Dear Marta,

Your wall speeds on the Pt/Co/Gd synthetic ferrimagnet contain two numbers that magnetometry does not give: the dissipation density and the size of the net spin density. Here is how to extract both, with their errors. All values below are made up for this exercise and rounded as data are.

## The data and the question

The track is at room temperature, and its magnetic parameters are taken to be the same at every current density $J$. No external field is applied. Each speed has a relative standard error of 2 %.

| $J$ (A/µm²) | $v$ (m/s) |
|---:|---:|
| 0.4 | 188 |
| 0.6 | 255 |
| 0.8 | 318 |
| 1.2 | 382 |
| 1.6 | 431 |
| 2.0 | 446 |

Four further data, with relative standard errors, complete the set:

- wall parameter $\Delta$ = 6 nm (± 10 %);
- net magnetisation $|M|$ = 2 × 10⁵ A/m (± 3 %);
- damping-like field $B_D$ = 80 mT (± 5 %) at $J_0$ = 1 A/µm², proportional to $J$;
- chiral field $B_C$ = 120 mT (± 5 %).

Let sublattice 1 be Co and sublattice 2 Gd, with magnetisations $M_i>0$, gyromagnetic ratios $\gamma_i>0$, spin densities $s_i=M_i/\gamma_i$ and Gilbert dampings $\alpha_i$, all densities averaged over the same magnetic thickness. Define

$$M=M_1-M_2,\qquad d=s_1-s_2,\qquad q=\alpha_1s_1+\alpha_2s_2 .$$

The question is: what are $q$ and $|d|$?

## From torques to two balances

For each sublattice direction $\mathbf m_i$ I write

$$s_i\dot{\mathbf m}_i=-M_i\mathbf m_i\times\mathbf B_i+\alpha_is_i\mathbf m_i\times\dot{\mathbf m}_i+\tau_i\,\mathbf m_i\times(\mathbf p\times\mathbf m_i),$$

where $\mathbf p=\hat{\mathbf y}$ is the spin polarisation and $x$ runs along the track. The premise is rigid antiparallel order, $\mathbf m_1=\mathbf n=-\mathbf m_2$. In the sum of the two equations the exchange torques between the sublattices cancel. The rate term carries the difference $d$. The damping and the damping-like torque are even in $\mathbf m_i$, so they carry the sums $q$ and $\tau_D=\tau_1+\tau_2$. Taking the cross product of the sum with $\mathbf n$ gives

$$\left(\frac{\delta U}{\delta\mathbf n}\right)_{\!\perp}+q\,\dot{\mathbf n}+d\,\mathbf n\times\dot{\mathbf n}+\tau_D\,\mathbf p\times\mathbf n=0 .$$

The fields are torque densities divided by the net magnetisation:

$$B_D=\tau_D/|M|,\qquad B_C=\tau_C/|M| .$$

The rigid wall at position $X$ has in-plane angle $\varphi$ and the profile

$$\mathbf n=(\operatorname{sech}u\cos\varphi,\ \operatorname{sech}u\sin\varphi,\ -\tanh u),\qquad u=(x-X)/\Delta .$$

The chiral energy density $D(n_z\partial_xn_x-n_x\partial_xn_z)$ integrates to $\pi D\cos\varphi$. I take $D<0$ and set $\tau_C=|D|/\Delta$. A transverse field $B_y$ is kept for later use. With no other $\varphi$-dependent energy, the wall energy per area is

$$\sigma(\varphi)=\sigma_0-\pi\Delta\,(\tau_C\cos\varphi+MB_y\sin\varphi).$$

Now project the torque equation on $\partial\mathbf n/\partial X$ and on $\partial\mathbf n/\partial\varphi$ and integrate over $x$. The integrals needed are $\int\operatorname{sech}^2u\,du=2$ and $\int\operatorname{sech}u\,du=\pi$. The damping-like term drops out of the second projection because its integrand is odd in $u$. The result is

$$q\frac{\dot X}{\Delta}+d\,\dot\varphi=\frac{\pi}{2}\tau_D\cos\varphi,$$

$$d\,\frac{\dot X}{\Delta}-q\,\dot\varphi=\frac{\pi}{2}\left(\tau_C\sin\varphi-MB_y\cos\varphi\right).$$

Eliminating $\dot X$ leaves

$$(q^2+d^2)\dot\varphi=\frac{\pi}{2}\left[(d\tau_D+qMB_y)\cos\varphi-q\tau_C\sin\varphi\right].$$

For $\tau_D>0$ and $q>0$ the stable rest angle satisfies

$$\tan\varphi=\frac{d\tau_D/q+MB_y}{\tau_C},\qquad\cos\varphi>0 .$$

There the bracket has the slope $-\sqrt{(d\tau_D+qMB_y)^2+(q\tau_C)^2}$, which is negative, so small deviations decay.

## The speed

Set $B_y=0$ and $\dot\varphi=0$. The two balances then give $\cos\varphi$ and $\sin\varphi$ in terms of $v=\dot X$, and $\cos^2\varphi+\sin^2\varphi=1$ yields

$$v=\frac{\pi\Delta|M|/2}{\sqrt{(q/B_D)^2+(d/B_C)^2}} .$$

For $d\neq0$ the speed tends to $\pi\Delta|M|B_C/(2|d|)$ as $B_D$ grows, because the wall tilts towards $|\varphi|=\pi/2$. At $d=0$ the wall does not tilt, and $v=\pi\Delta|M|B_D/(2q)$ stays linear in the drive.

The same balances say how $B_C$ can be read. A longitudinal field $B_x$ replaces $\tau_C$ by $\tau_C+MB_x$. When this sum vanishes, the second balance reads $d\,v=0$. For $d\neq0$ the wall therefore stops at $|B_x|=B_C$.

## Inference

The inverse square of the speed is a straight line in the inverse square of the current density:

$$\frac1{v^2}=A\left(\frac{J_0}{J}\right)^2+C,$$

$$q=P\,B_D(J_0)\sqrt A,\qquad |d|=P\,B_C\sqrt C,\qquad P=\frac{\pi\Delta|M|}{2}.$$

Write $x_i=(J_0/J_i)^2$ and $y_i=1/v_i^2$. A relative speed error $\varepsilon$ gives $y_i$ the standard error $2\varepsilon y_i$ to first order, so the weights are $w_i=1/(2\varepsilon y_i)^2$. With $S_0=\sum w_i$, $S_x=\sum w_ix_i$, and likewise $S_y$, $S_{xx}$, $S_{xy}$, weighted least squares gives

$$A=\frac{S_0S_{xy}-S_xS_y}{G},\qquad C=\frac{S_{xx}S_y-S_xS_{xy}}{G},\qquad G=S_0S_{xx}-S_x^2 .$$

Your data return $A$ = 3.94 × 10⁻⁶ s²/m² and $C$ = 3.98 × 10⁻⁶ s²/m². The sum of squared residuals, each divided by its standard error, is 1.75. This is below the 4 degrees of freedom, so the straight line is compatible with the stated speed errors. The intercept is 26 times its own standard error, so these data exclude $d=0$ within the model.

The parameters are

- $q$ = 2.84 $\hbar$/nm³,
- $|d|$ = 4.28 $\hbar$/nm³.

The tilt follows from the speeds alone, since $|\tan\varphi|=(J/J_0)\sqrt{C/A}$. It is 21.9° at your lowest current density and 63.5° at your highest. The limiting speed is $1/\sqrt C$ = 501 m/s.

Leaving out the tilt would mislead you. The estimate $q_{\rm app}=PB_D/v$ equals $q/\cos\varphi$ in the model. From your first speed it is 3.04 $\hbar$/nm³, and from your last 6.41 $\hbar$/nm³. The rise would look like damping that grows with current, although $q$ is constant.

Your speeds follow the fitted curve, which falls ever further below the straight line of a wall without tilt and bends towards the limiting speed. The plot shows $v$ against $J$ at $B_y=0$, with $A$ and $C$ fixed at their fitted values; the straight line keeps the same $q$ but sets $d=0$.

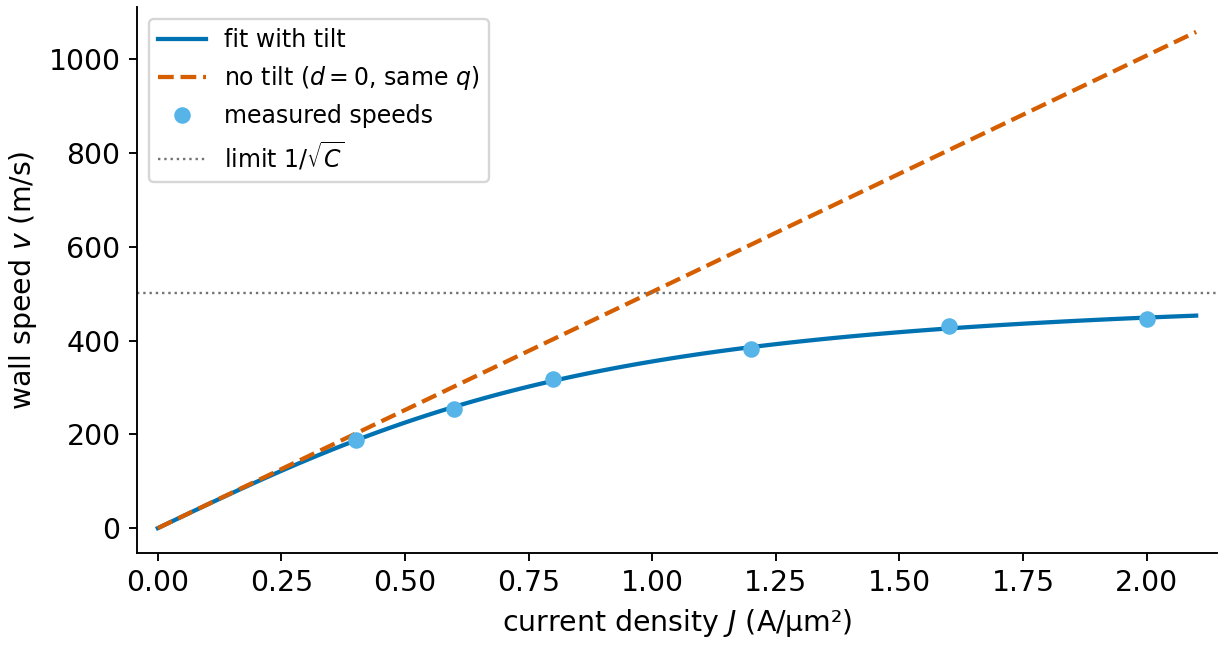

## How the errors carry through

Propagating independent speed errors through the linear fit, with the weights held fixed, gives

$$\sigma_A^2=\frac{S_0}{G},\qquad\sigma_C^2=\frac{S_{xx}}{G},\qquad\operatorname{cov}(A,C)=-\frac{S_x}{G}.$$

Let $e_\Delta$, $e_M$, $e_D$ and $e_C$ be the relative errors of $\Delta$, $|M|$, $B_D(J_0)$ and $B_C$, taken as independent. The square roots halve the relative errors of $A$ and $C$, so to first order

$$\left(\frac{\sigma_q}{q}\right)^2=\frac{\sigma_A^2}{4A^2}+e_\Delta^2+e_M^2+e_D^2,$$

$$\left(\frac{\sigma_{|d|}}{|d|}\right)^2=\frac{\sigma_C^2}{4C^2}+e_\Delta^2+e_M^2+e_C^2 .$$

The speeds contribute 1.8 % to $q$ and 1.9 % to $|d|$. The totals are 12 % and 12 %. The largest single contribution to each is the error of $\Delta$, so more speed measurements would not help much.

The errors of $q$ and $|d|$ are not independent, because both parameters contain $P$. In their ratio $P$ cancels:

$$\frac{|d|}{q}=\frac{B_C}{B_D(J_0)}\sqrt{\frac CA},$$

$$\left(\frac{\sigma_r}{r}\right)^2=\frac14\left[\frac{\sigma_A^2}{A^2}+\frac{\sigma_C^2}{C^2}-\frac{2\operatorname{cov}(A,C)}{AC}\right]+e_D^2+e_C^2,\qquad r=\frac{|d|}{q}.$$

The covariance is negative, so the speed errors weigh more in the ratio than in either parameter: they contribute 3.4 %. Even so, the ratio is known better than $q$ or $|d|$: it is 1.51 with a total error of 7.9 %.

## A measurement that gives the sign of $d$ relative to $M$

The speed contains $d^2$, so your data cannot tell whether Co or Gd carries the larger spin density. A transverse field can, once the sign of $M$ is known. With $B_y$ restored, the two steady balances give

$$v=\frac{\pi\Delta|M|/2}{\sqrt{\left(\dfrac q{B_D}\right)^2+\dfrac1{B_C^2}\left(d+\operatorname{sgn}(M)\,\dfrac{qB_y}{B_D}\right)^2}} .$$

At fixed current the speed peaks where the inner bracket vanishes, which is where the field has turned the wall back to $\varphi=0$. If $M$ and $d$ have the same sign, the peak lies at $B_y<0$, opposite to $\mathbf p$. If they have opposite signs, it lies at $B_y>0$. Its distance from zero is

$$|B_y^{\rm peak}|=\frac{|d|}{q}B_D=B_C\,\frac{J}{J_0}\sqrt{\frac CA}.$$

The last form contains neither $\Delta$, $|M|$ nor the calibration of $B_D$. At $J_0$ it predicts a peak at 121 mT, with an error of 6.1 % from $B_C$ and the speeds. The speed should rise from 355 m/s at zero field to 504 m/s at the peak.

One ambiguity survives this test. Suppose the current itself makes a transverse field $\kappa B_D$, which the analysis above sets to zero. Then $d$ is replaced in the steady speed by $d+\operatorname{sgn}(M)\,q\kappa$. The plot of $1/v^2$ stays straight, and the peak in the applied field shifts to match the same combination. Neither the speeds nor the peak can separate $d$ from $\kappa$, so $\kappa$ needs a measurement of its own before you assign the inferred value to the spin density alone.

Yours,
Jonas